\section*{Electron--hole pairs from a slow atom: response of the loss, the orthogonality limit and the chemicurrent}

\subsection*{Question and premises}

A hydrogen atom approaches a silver film on n-type silicon and excites electron--hole pairs in the metal. Electrons raised above the Schottky barrier $\Phi$ can enter the semiconductor and form a chemicurrent. How do the mean energy loss, the probability of no loss and the current respond when the isotope, the speed, the interaction or the barrier is changed?

The metal is modelled as a Fermi sea of noninteracting electrons at zero temperature, divided into independent scattering channels $j$, spin included. Each channel has a linear dispersion without band edges, and energies are measured from the Fermi level. The atom follows a prescribed classical path $z(t)$. It is slow in the sense that scattering is taken as instantaneous: a wave that meets the atom at time $t$ is multiplied by $e^{2i\delta_j(t)}$, with a phase shift $\delta_j$ that depends on $z$ and not on the electron energy. Define
\begin{equation}
F_j(\omega)=\int_{-\infty}^{\infty}\dot\delta_j\,e^{i\omega t}\,dt,\qquad
a_j(\omega)=\int_{-\infty}^{\infty}e^{2i\delta_j}\,e^{i\omega t}\,dt .
\end{equation}
The second integral is taken at $\omega\neq0$ with a convergence factor. The net phase change is $\Delta_j=F_j(0)$. We assume that $\dot\delta_j$ is integrable and square integrable and that $F_j=\Delta_j+O(\omega)$. A fixed fraction of the carriers above the barrier is assumed to be collected, so that ratios of currents at equal atom flux are ratios of carrier yields.

\subsection*{Result}

\textbf{Spectrum.} The pair excitations of each channel are bosons. Their numbers in disjoint frequency intervals are independent Poisson variables, with mean number per unit angular frequency
\begin{equation}
N_j(\omega)=\frac{|F_j(\omega)|^2}{\pi^2\omega},\qquad \omega>0 .
\label{eq:N}
\end{equation}

\textbf{Mean loss.} The mean of the energy $W$ given to the electrons is the work done against a friction force $-\eta\dot z$:
\begin{equation}
\overline W=\int\eta\,\dot z^2\,dt,\qquad
\eta=\frac{\hbar}{\pi}\sum_j\left(\frac{d\delta_j}{dz}\right)^2 .
\label{eq:friction}
\end{equation}

\textbf{Orthogonality limit.} Let $P_0$ be the probability that no boson is excited above the frequency $1/t_r$, where $t_r$ is a resolution time. If the phases change on the time scale $\tau$, then for $t_r/\tau\to\infty$
\begin{equation}
P_0\propto\left(\frac{t_r}{\tau}\right)^{-\alpha},\qquad
\alpha=\sum_j\left(\frac{\Delta_j}{\pi}\right)^2 .
\label{eq:orth}
\end{equation}
Any net phase change thus drives $P_0$ to zero. The bandwidth that multiplies $t_r$ is that of the perturbation, $1/\tau$.

\textbf{Yield.} The mean number of electrons per atom above $\Phi>0$ is
\begin{equation}
Y(\Phi)=\frac{1}{4\pi^2}\sum_j\int_{\Phi/\hbar}^{\infty}\left(\omega-\frac{\Phi}{\hbar}\right)|a_j(\omega)|^2\,d\omega .
\label{eq:Y}
\end{equation}
It decreases as $\Phi$ rises. For holes, $a_j(\omega)$ is replaced by $a_j(-\omega)$.

\textbf{Scaling.} If the same path is traversed $\lambda$ times more slowly,
\begin{equation}
\overline W\to\overline W/\lambda,\qquad
P_0(t_r)\to P_0(t_r/\lambda),\qquad
Y(\Phi)\to Y(\lambda\Phi).
\label{eq:scale}
\end{equation}
In a fixed potential at fixed total energy, a change of mass from $M$ to $M'$ gives $\lambda=(M'/M)^{1/2}$. The energy scale of the hot-carrier tail is therefore proportional to $M^{-1/2}$.

\subsection*{A model of the diode}

Take two spin channels whose phase shifts change in opposite senses over a length $\ell$, so that the Friedel sum and with it the displaced charge stay constant. The atom crosses this region at constant speed $v$ with kinetic energy $E_k$:
\begin{equation}
\delta_\pm=\delta_\pm^0\pm q\arctan\frac{t}{\tau},\qquad
\tau=\frac{\ell}{v},\qquad v=\sqrt{\frac{2E_k}{M}} .
\label{eq:model}
\end{equation}
Then $\Delta_\pm=\pm q\pi$ and $\alpha=2q^2$. With $\varepsilon=\hbar/2\tau$, the loss has the probability density and mean
\begin{equation}
p(W)=\frac{W^{\alpha-1}e^{-W/\varepsilon}}{\Gamma(\alpha)\,\varepsilon^{\alpha}},\qquad
\overline W=\alpha\varepsilon ,
\label{eq:gamma}
\end{equation}
and the no-loss probability is
\begin{equation}
P_0=\exp\left[-\alpha E_1\!\left(\frac{2\tau}{t_r}\right)\right]
\simeq\left(\frac{2e^{\gamma}\tau}{t_r}\right)^{\alpha}\quad(t_r\gg\tau).
\label{eq:P0}
\end{equation}
Here $E_1$ is the exponential integral and $\gamma$ is Euler's constant. The yield depends on the barrier through $x=\Phi/\varepsilon$. For $q=1/2$, with modified Bessel functions $K_0$ and $K_1$ of argument $b=x/2$,
\begin{equation}
Y=\frac{2b}{\pi^2}\left[K_0K_1-b\left(K_1^2-K_0^2\right)\right]
\simeq\frac{e^{-x}}{\pi x}\quad(x\gg1),
\label{eq:half}
\end{equation}
whereas for $q=1$
\begin{equation}
Y=e^{-x}.
\label{eq:one}
\end{equation}
The hole yield equals the electron yield at equal barrier.

The reference case is hydrogen, of mass 1.008 amu, with the assumed parameters $q=$ 0.5, $\ell=$ 0.5 \AA, $E_k=$ 2 eV and $\Phi=$ 0.6 eV. The resolution time is 1 ps. All numbers below belong to this model and are not properties of a real Ag/Si contact. The passage time is $\tau=$ 2.56 fs, which gives $\varepsilon=$ 129 meV and $x=$ 4.66. The mean loss is 64.4 meV, the no-loss probability is 0.0952, and the yield is 0.510 electrons per thousand atoms.

\subsection*{Responses by reasoning}

Three dependences govern the answers. The loss is proportional to $q^2/\tau$. At $q=1/2$ and large $t_r/\tau$, the no-loss probability is proportional to $(\tau/t_r)^{1/2}$. A change from $x$ to $x'$ moves the yield in the opposite direction, by a factor that the large-$x$ form of \eqref{eq:half} estimates as
\begin{equation}
\frac{Y'}{Y}\approx\frac{x}{x'}\,e^{x-x'} .
\label{eq:est}
\end{equation}
Each change starts from the reference case.

\textbf{(a) Deuterium at the same kinetic energy.} With a mass of 2.014 amu the atom is slower by $r=(M_{\rm D}/M_{\rm H})^{1/2}=$ 1.41. The loss falls by this factor, and $P_0$ rises by about $r^{1/2}=$ 1.19. The exponent $\alpha$ is unchanged, since it is fixed by the end points of the phase shifts. By \eqref{eq:scale} the current falls as if the barrier had been raised to $r\Phi$:
\begin{equation}
\frac{Y_{\rm H}}{Y_{\rm D}}\approx r\,e^{(r-1)x}.
\label{eq:iso}
\end{equation}
This estimate is 9.70. It exceeds $r$ because the barrier selects the exponential tail, whose decay energy has been reduced.

\textbf{(b) Deuterium at the same speed.} The kinetic energy is raised to 4.00 eV. The functions $\delta_\pm(t)$ are then those of hydrogen, and nothing changes. The isotope effect of (a) is an effect of speed.

\textbf{(c) Doubled kinetic energy.} The passage is faster by $\sqrt2$. The loss rises by $\sqrt2$, $P_0$ falls by about $2^{1/4}$, and the current rises. Its gain is a smaller factor than the drop in (a), because $x$ decreases by $(1-1/\sqrt2)x$, whereas it increased by $(r-1)x$ there.

\textbf{(d) A wider interaction region.} Let the assumed length be 0.6 \AA. The friction coefficient at the centre falls as $\ell^{-2}$ and acts over a distance proportional to $\ell$, so the loss falls as $1/\ell$. Since $\tau$ and $x$ grow in proportion to $\ell$, $P_0$ rises and the current falls.

\textbf{(e) A p-type substrate.} Assume that the Fermi level at the interface stays $\Phi$ below the conduction band edge and that the collected fraction is the same. Holes now meet the barrier $E_g-\Phi$. Adopting for the silicon gap the compiled value $E_g=$ 1.12 eV (Wing 2021) gives 0.520 eV. The excitation of the metal is untouched, so $\overline W$ and $P_0$ keep their values. The current reverses its sign and, because the barrier is lower, grows in magnitude. By \eqref{eq:iso} its isotope ratio falls.

\textbf{(f) A doubled phase change.} With $q=1$, every $N_j$ is multiplied by four. The loss is quadrupled and $P_0$ is raised to its fourth power, while $\varepsilon$ and $x$ stay fixed. From \eqref{eq:half} and \eqref{eq:one} the current rises by an estimated factor $\pi x$, which is more than four. The yield is therefore not proportional to the number of bosons.

\textbf{(g) A longer resolution time.} With $t_r=$ 100 ps, softer pairs count as losses, and $P_0$ falls by about a factor of ten. Neither $\overline W$ nor $Y$ contains $t_r$, so the approach to orthogonality leaves both unchanged.

\subsection*{Responses by calculation}

The table gives ratios to the reference case. The column marked ``estimate'' uses \eqref{eq:est}, or $\pi x$ in case (f). The other ratios use the full expressions \eqref{eq:gamma}--\eqref{eq:one}.

\begin{center}
\begin{tabular}{lccccc}
\hline
Change & $x'$ & $\overline W'/\overline W$ & $P_0'/P_0$ & $Y'/Y$, estimate & $Y'/Y$\\
\hline
(a) D, same energy & 6.58 & 0.707 & 1.19 & 0.103 & 0.109\\
(b) D, same speed & 4.66 & 1 & 1 & 1 & 1\\
(c) doubled energy & 3.29 & 1.41 & 0.842 & 5.53 & 5.15\\
(d) wider region & 5.59 & 0.833 & 1.09 & 0.328 & 0.339\\
(e) p-type, holes & 4.04 & 1 & 1 & 2.15 & 2.09\\
(f) doubled phase & 4.66 & 4 & 8.62 × 10⁻⁴ & 14.6 & 18.6\\
(g) longer $t_r$ & 4.66 & 1 & 0.100 & 1 & 1\\
\hline
\end{tabular}
\end{center}

Every predicted sign is confirmed, and in (a), (c), (d) and (e) the estimate lies within a tenth of the calculated yield ratio. The H/D current ratio at equal kinetic energy is 9.16 in the reference diode, 7.04 on the p-type substrate and 6.86 with the doubled phase change. The H/D ratio of the mean losses is 1.41 in all three. The loss ratio is thus fixed by the masses, whereas the current ratio also depends on the barrier and on the interaction.

The yield $Y$ is plotted against the barrier for H and D with $q=1/2$ and $q=1$, at fixed $E_k=$ 2 eV and $\ell=$ 0.5 \AA, with the reference barrier of 0.6 eV and the hole barrier of 0.520 eV marked. Each deuterium curve is the hydrogen curve compressed along the barrier axis by $r=$ 1.41, so the isotopes separate further as $\Phi$ rises. The large-$x$ form of \eqref{eq:half}, drawn for hydrogen, lies above the full result but runs nearly parallel to it at high barriers, which is why it estimates ratios better than the yield itself.

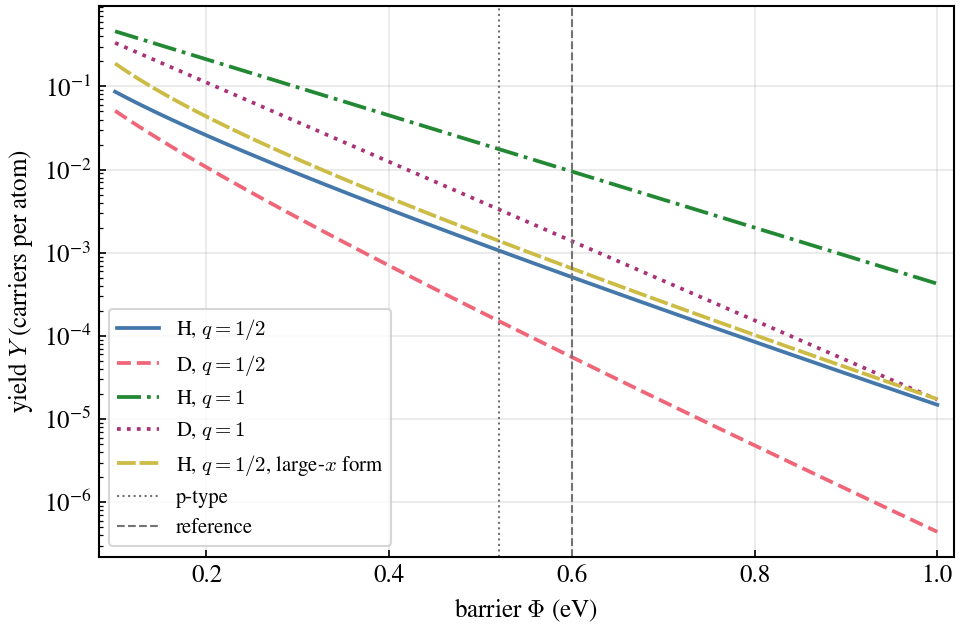

\subsection*{Proof of the general result}

\textbf{Bosons.} Consider one channel and label the incoming electrons by their time of arrival,
\begin{equation}
\psi(t)=\int\frac{dE}{\sqrt{2\pi\hbar}}\,e^{-iEt/\hbar}c_E ,
\end{equation}
with $c_E$ normalised to a Dirac function in energy. Let $\rho(t)$ be $\psi^\dagger\psi$ normal ordered with respect to the Fermi sea. Scattering is generated by
\begin{equation}
U=\exp\left[2i\int\delta(t)\rho(t)\,dt\right],
\end{equation}
because $U^\dagger\psi U=e^{2i\delta}\psi$. The Fourier components of $\rho$ define the operators
\begin{equation}
B_\omega=\frac{1}{\sqrt\omega}\int\rho(t)\,e^{i\omega t}dt
=\frac{1}{\sqrt\omega}\int c^\dagger_{E-\hbar\omega}c_E\,dE ,\qquad\omega>0,
\end{equation}
which lower the energy by $\hbar\omega$ and annihilate the sea. For a linear band without edges, Tomonaga's commutation relation makes $[B_\omega,B^\dagger_{\omega'}]$ the Dirac function of $\omega-\omega'$. The factor $\omega^{-1/2}$ compensates for the width $\hbar\omega$ of the layer of occupied states that can be lifted above the Fermi level.

Integration by parts gives $iF/\omega$ for the Fourier transform of $\delta$. The zero-frequency part of $\rho$ is the conserved particle number and contributes an overall phase. Apart from that phase,
\begin{equation}
U=\exp\int_0^\infty\left(\beta_\omega B_\omega^\dagger-\beta_\omega^*B_\omega\right)d\omega,\qquad
\beta_\omega=-\frac{F(\omega)}{\pi\sqrt\omega}.
\end{equation}
This displacement operator turns the sea into a coherent state of each mode. The occupation numbers are therefore independent Poisson variables with mean density $|\beta_\omega|^2$, which is \eqref{eq:N}.

\textbf{Loss and orthogonality.} Since $\dot\delta_j$ is real, $|F_j|^2$ is even, and Parseval's theorem gives
\begin{equation}
\overline W=\sum_j\int_0^\infty\hbar\omega N_j\,d\omega
=\frac{\hbar}{\pi}\sum_j\int\dot\delta_j^{\,2}\,dt .
\end{equation}
Inserting $\dot\delta_j=\dot z\,d\delta_j/dz$ proves \eqref{eq:friction}. The Poisson law also gives, for $s\ge0$,
\begin{equation}
\ln\overline{e^{-sW}}=\sum_j\int_0^\infty N_j\left(e^{-s\hbar\omega}-1\right)d\omega,\qquad
\ln P_0=-\sum_j\int_{1/t_r}^\infty N_j\,d\omega .
\label{eq:poisson}
\end{equation}
Split the last integral at $\omega=1/\tau$. The upper part is finite and independent of $t_r$. In the lower part $|F_j|^2=\Delta_j^2+O(\omega)$, which yields $(\Delta_j/\pi)^2\ln(t_r/\tau)$ plus a term with a finite limit. This proves \eqref{eq:orth}.

\textbf{Electrons.} Multiplication by $e^{2i\delta_j(t)}$ takes an electron from energy $E'$ to $E$ with the amplitude $a_j\big((E-E')/\hbar\big)/2\pi\hbar$. The incoming states with $E'<0$ are filled, so the outgoing number per unit energy at $E>0$ is
\begin{equation}
n_j(E)=\frac{1}{4\pi^2\hbar}\int_{E/\hbar}^\infty|a_j(\omega)|^2\,d\omega .
\label{eq:n}
\end{equation}
Integrating from $\Phi$ upwards and exchanging the integrations gives \eqref{eq:Y}, and $dY/d\Phi=-\sum_jn_j(\Phi)\le0$. Holes arise from the empty states $E'>0$, which reverses the sign of $\omega$.

\textbf{Scaling.} Replacing $\delta_j(t)$ by $\delta_j(t/\lambda)$ turns $F_j(\omega)$ into $F_j(\lambda\omega)$ and $a_j(\omega)$ into $\lambda a_j(\lambda\omega)$. The substitution $\omega'=\lambda\omega$ in the integrals for $\overline W$, $P_0$ and $Y$ gives \eqref{eq:scale}. At fixed potential and total energy, the speed at each point is proportional to $M^{-1/2}$, which fixes $\lambda$.

\subsection*{Proof of the model formulas}

For \eqref{eq:model}, $\dot\delta_\pm=\pm q\tau/(t^2+\tau^2)$, so that
\begin{equation}
F_\pm=\pm q\pi e^{-|\omega|\tau},\qquad
N_++N_-=\frac{\alpha}{\omega}\,e^{-2\omega\tau}.
\end{equation}
The first integral in \eqref{eq:poisson} is of Frullani's type and equals $-\alpha\ln(1+s\varepsilon)$. As $(1+s\varepsilon)^{-\alpha}$ is the Laplace transform of the density in \eqref{eq:gamma}, that density follows. The second integral gives \eqref{eq:P0}, with $E_1(y)=-\gamma-\ln y+O(y)$.

Constant phases drop out of $|a_\pm|^2$ and are omitted. The factors $e^{2i\delta_\pm}$ are then complex conjugates, so $|a_+(-\omega)|=|a_-(\omega)|$, and the summed electron and hole spectra coincide.

For $q=1$ the factors are $(\tau\pm it)/(\tau\mp it)$. At $\omega>0$, closing the contour in the upper half plane gives $a_+=0$ and $a_-=4\pi\tau e^{-\omega\tau}$. Insertion in \eqref{eq:Y} proves \eqref{eq:one}.

For $q=1/2$ the factors are $(\tau\pm it)/\sqrt{t^2+\tau^2}$. The transform of $(t^2+\tau^2)^{-1/2}$ is $2K_0(\omega\tau)$ at $\omega>0$, and a factor $it$ acts as $d/d\omega$. Hence $a_\pm=2\tau[K_0(\omega\tau)\mp K_1(\omega\tau)]$ and
\begin{equation}
Y=\frac{2}{\pi^2}\int_b^\infty(u-b)\left[K_0^2(u)+K_1^2(u)\right]du .
\end{equation}
The relations $K_0'=-K_1$ and $K_1'=-K_0-K_1/u$ give
\begin{equation}
\frac{d}{du}\left(uK_0K_1\right)=-u\left(K_0^2+K_1^2\right),\qquad
\frac{d}{du}\left[u\left(K_0^2-K_1^2\right)\right]=K_0^2+K_1^2 ,
\end{equation}
which prove the closed form in \eqref{eq:half}. Its large-$x$ limit follows from $K_0^2+K_1^2\simeq\pi e^{-2u}/u$.

Finally, \eqref{eq:n} gives the total energy of the excited electrons at $q=1/2$:
\begin{equation}
\sum_\pm\int_0^\infty E\,n_\pm\,dE
=\frac{\hbar}{\pi^2\tau}\int_0^\infty u^2\left(K_0^2+K_1^2\right)du
=\frac{\hbar}{8\tau}=\frac{\varepsilon}{4}.
\end{equation}
The holes carry the same energy, and the sum $\varepsilon/2$ equals the friction work $\alpha\varepsilon$.